# Optimum electrode radius for the volumetric capacitance of stacked coaxial cells

## 1. Geometry, premises and conventions

Each storage capacitor is a coaxial cylinder: a conducting rod of radius $r$, a dielectric sleeve of thickness $t$, and an outer conducting shell of thickness $m$. The axes are parallel and form a square lattice. The shells of nearest neighbours touch, so the pitch is

$$p = 2(r+t+m). \tag{1}$$

The thickness $m$ is counted per cell. Along the line joining two neighbouring axes, the conductor between the two dielectric sleeves therefore has thickness $2m$.

The derivation uses these premises:

1. The rod and the shell are ideal conductors, each at one potential.
2. The dielectric is uniform, linear and isotropic, with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and holds no free charge.
3. The field is radial and the same at every position along the axis, so end effects are excluded.
4. The volume assigned to a capacitor of length $\ell$ is $p^2\ell$. It includes the corner spaces between the shells and excludes transistors and wiring.
5. The radius $r>0$ is varied while $t>0$, $m>0$ and $\varepsilon$ stay fixed.

The distance from the axis is $\rho$, and $\ln$ is the natural logarithm. Two abbreviations are used throughout:

$$s = r+t+m, \qquad \Lambda=\ln\!\left(1+\frac{t}{r}\right).$$

## 2. Capacitance per volume

Let the rod carry charge $\lambda$ per length. Gauss's law for a coaxial cylinder of radius $\rho$ inside the dielectric gives $2\pi\rho\,\varepsilon E(\rho)=\lambda$. The voltage between rod and shell is

$$V=\int_r^{r+t}\frac{\lambda}{2\pi\varepsilon\rho}\,d\rho=\frac{\lambda}{2\pi\varepsilon}\ln\frac{r+t}{r}=\frac{\lambda\Lambda}{2\pi\varepsilon}.$$

The capacitance per length is therefore

$$C'=\frac{\lambda}{V}=\frac{2\pi\varepsilon}{\Lambda}. \tag{2}$$

A length $\ell$ has capacitance $C'\ell$ and occupies the volume $p^2\ell=4s^2\ell$. The length cancels in the capacitance per volume:

$$c(r)=\frac{C'}{p^2}=\frac{\pi\varepsilon}{2(r+t+m)^2\ln(1+t/r)}. \tag{3}$$

A larger radius lowers $\Lambda$ and so raises $C'$, but it also raises the cross-section $4s^2$. The optimum balances these two relative changes.

## 3. Condition for the optimum

Since $c>0$, the sign of $dc/dr$ is that of $d\ln c/dr$. The derivative of the logarithm $\Lambda$ is

$$\frac{d\Lambda}{dr}=\frac{1}{r+t}-\frac1r=-\frac{t}{r(r+t)}.$$

With $ds/dr=1$, equation (3) gives

$$\frac{d\ln c}{dr}=-\frac{2}{s}+\frac{t}{r(r+t)\Lambda}
=\frac{t\,s-2r(r+t)\Lambda}{r(r+t)\,s\,\Lambda}. \tag{4}$$

The denominator is positive. The derivative vanishes when

$$\boxed{\,t\,(r+t+m)=2r(r+t)\ln\!\left(1+\frac tr\right)\,} \tag{5}$$

The permittivity has dropped out, so the optimum radius depends on the two thicknesses $t$ and $m$ alone.

The number of solutions and the nature of the stationary point remain to be shown. Define the dimensionless variables $u=r/t$ and $\mu=m/t$, and the function

$$h(u)=2u(u+1)\ln\!\left(1+\frac1u\right)-u-1. \tag{6}$$

The numerator of (4) is then $t^2[\mu-h(u)]$, and condition (5) reads $h(u)=\mu$.

## 4. One solution, and it is the global maximum

Differentiating (6), with $\frac{d}{du}\ln(1+1/u)=-1/[u(u+1)]$, gives

$$h'(u)=2(2u+1)\ln\!\left(1+\frac1u\right)-3. \tag{7}$$

To bound this expression, set

$$x=\frac{1}{2u+1},\qquad 0<x<1.$$

Then $u=(1-x)/(2x)$ and $u+1=(1+x)/(2x)$, so that

$$\ln\!\left(1+\frac1u\right)=\ln\frac{1+x}{1-x}=2\sum_{k=0}^{\infty}\frac{x^{2k+1}}{2k+1}>2x. \tag{8}$$

Inserting this bound in (7) gives $h'(u)>2\cdot\frac1x\cdot 2x-3=1$. The function $h$ is strictly increasing.

Its limits follow directly. As $u\to0$, the product $u\ln(1+1/u)$ tends to zero, so $h\to-1$. Because $h'>1$, $h$ grows without bound as $u\to\infty$. Hence $h(u)=\mu$ has one solution $u_*$ for every $\mu>0$.

For $u<u_*$ the numerator $t^2[\mu-h(u)]$ is positive and $c$ rises. For $u>u_*$ it is negative and $c$ falls. The radius $r_*=u_*t$ is therefore the global maximum of $c(r)$ on $r>0$.

## 5. Dielectric much thinner than the outer electrode

The series in (8) also measures how far $r_*$ lies from $m$. From (6),

$$u-h(u)=2u+1-2u(u+1)\ln\!\left(1+\frac1u\right).$$

With $2u+1=1/x$ and $u(u+1)=(1-x^2)/(4x^2)$ this becomes

$$u-h(u)=\frac{1}{x^2}\left[x-(1-x^2)\sum_{k=0}^{\infty}\frac{x^{2k+1}}{2k+1}\right].$$

Multiplying out the product and collecting equal powers gives

$$(1-x^2)\sum_{k=0}^{\infty}\frac{x^{2k+1}}{2k+1}
=x-\sum_{k=1}^{\infty}\left(\frac1{2k-1}-\frac1{2k+1}\right)x^{2k+1}.$$

The bracketed difference equals $2/(4k^2-1)$. Therefore

$$u-h(u)=\sum_{k=1}^{\infty}\frac{2\,x^{2k-1}}{4k^2-1}. \tag{9}$$

All terms are positive, so the sum exceeds its first term, $2x/3$. For $k\ge2$ we have $x^{2k-1}<x$, and the coefficients telescope to

$$\sum_{k=1}^\infty\frac{2}{4k^2-1}=1.$$

The sum is thus smaller than $x$. At the optimum $h(u_*)=\mu$. Multiplication by $t$ then gives

$$\frac{2t^2}{3(2r_*+t)}<r_*-m<\frac{t^2}{2r_*+t}<\frac{t^2}{2m+t}. \tag{10}$$

The last inequality uses $r_*>m$, which the first inequality establishes. Dividing by $m$ shows that

$$\frac{r_*}{m}\to1\qquad\text{for}\qquad \frac tm\to0. \tag{11}$$

In this limit the optimum rod radius equals the outer-electrode thickness per cell. By (10), the correction to $r_*=m$ is of second order in $t$.

The leading correction follows from (9). At the optimum $x=t/(2r_*+t)$ is of order $t/m$, so the terms with $k\ge2$ contribute order $t^4/m^3$ to $r_*-m$. Replacing $r_*$ by $m$ in the denominator of the first term changes that term by the same order. Hence, for $t\to0$ at fixed $m$,

$$r_*=m+\frac{2t^2}{3(2m+t)}+O\!\left(\frac{t^4}{m^3}\right). \tag{12}$$

The opposite limit, $m/t\to0$, also follows from (6). At $\mu=0$ the condition factorises as

$$(u+1)\left[2u\ln\!\left(1+\frac1u\right)-1\right]=0.$$

Its positive solution is $u=$ 0.3980. The optimum radius thus tends to 0.3980 $t$ when the outer electrode becomes thin compared with the dielectric.

## 6. Height and curvature of the maximum

Let $s_*=r_*+t+m$. Condition (5) permits the logarithm to be eliminated:

$$\frac1{\Lambda_*}=\frac{2r_*(r_*+t)}{t\,s_*}.$$

Substitution in (3) gives the peak capacitance per volume,

$$c_*=\frac{\pi\varepsilon\,r_*(r_*+t)}{t\,(r_*+t+m)^3}. \tag{13}$$

For $t/m\to0$, where $r_*/m\to1$, the product $t\,c_*$ tends to $\pi\varepsilon/(8m)$.

The curvature follows from (4), whose numerator is $t^2[\mu-h(r/t)]$. At $r_*$ this numerator is zero, so only its derivative, $-t\,h'(u_*)$, contributes. With $r_*(r_*+t)\Lambda_*=t\,s_*/2$ from (5),

$$\left.\frac{d^2\ln c}{dr^2}\right|_{r_*}=-\frac{t\,h'(u_*)}{r_*(r_*+t)s_*\Lambda_*}=-\frac{2h'(u_*)}{s_*^2}. \tag{14}$$

A radius that differs from $r_*$ by $\delta$ therefore lowers the capacitance per volume by the fraction $h'(u_*)\,\delta^2/s_*^2$, to second order in $\delta$.

## 7. Response of the peak to the two thicknesses

Since $h'>0$, the implicit function theorem makes $r_*$ a differentiable function of $t$ and $m$. When either thickness changes and $r$ is readjusted to its optimum, the contribution through $r_*$ vanishes because $\partial c/\partial r=0$ there. The explicit dependence in (3) remains. For the outer electrode,

$$\frac{\partial\ln c_*}{\partial\ln m}=-\frac{2m}{s_*}. \tag{15}$$

For the dielectric, $\partial\Lambda/\partial t=1/(r+t)$. Eliminating $\Lambda_*$ as before gives

$$\frac{\partial\ln c_*}{\partial\ln t}=-\frac{2t}{s_*}-\frac{t}{(r_*+t)\Lambda_*}
=-\frac{2t}{s_*}-\frac{2r_*}{s_*}=-\frac{2(r_*+t)}{s_*}. \tag{16}$$

The two exponents add to $-2$. This agrees with (3), in which scaling every length by one factor scales $c$ by the inverse square of that factor.

Because $r_*>m$, the exponent in (16) has the larger magnitude. At fixed permittivity, a small relative reduction of $t$ therefore raises the peak more than the same relative reduction of $m$.

## 8. Numerical illustration

Consider a model capacitor with a hafnium oxide sleeve of thickness $t=$ 3 nm and an outer electrode of thickness $m=$ 10 nm per cell. The relative permittivity of the sleeve is an assumed parameter, $\varepsilon_r=$ 20. It affects the capacitances below but not the optimum radius.

The thickness ratio is $\mu=$ 3.333. Solving $h(u)=\mu$ gives $u_*=$ 3.419, and hence

$$r_*=u_*t.$$

The resulting values for the model are:

| Quantity | Value |
|---|---|
| Optimum rod radius $r_*$ from (5) | 10.256 nm |
| Radius from (12) without the remainder | 10.261 nm |
| Lattice pitch $p=2s_*$ | 46.51 nm |
| Capacitance per length $C'$ | 4.34 × 10⁻⁹ F/m |
| Capacitance of a segment of length 1000 nm | 4.34 × 10⁻¹⁵ F |
| Peak capacitance per volume $c_*$ | 2.00 × 10⁶ F/m³ |
| Exponent for the dielectric thickness, (16) | −1.14 |
| Exponent for the outer-electrode thickness, (15) | −0.860 |

The optimum radius exceeds $m$ by 0.256 nm, within the upper bound $t^2/(2m+t)=$ 0.391 nm from (10). Choosing $r=m$ instead of $r_*$ lowers the capacitance per volume by 0.013 %, as obtained directly from (3). The quadratic estimate from (14) gives 0.012 %.

The capacitance per volume $c(r)$ from (3) is plotted against the rod radius for outer electrodes of 5, 10 and 20 nm, with $t=$ 3 nm and $\varepsilon_r=$ 20 held fixed. Each curve has a single maximum, which becomes lower and moves to a larger radius as $m$ grows. The vertical line marks $r_*$ for $m=$ 10 nm.

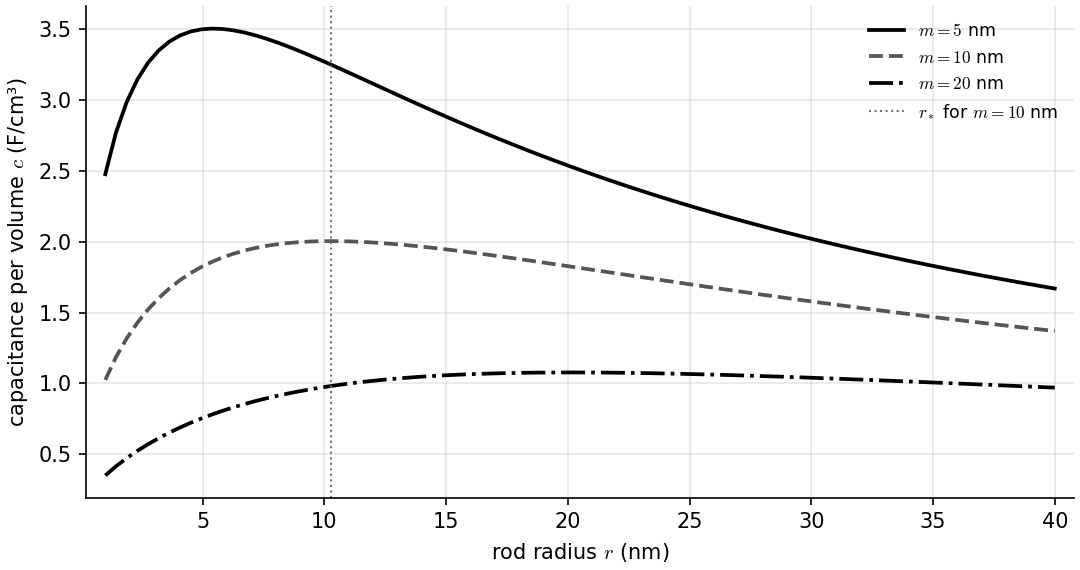

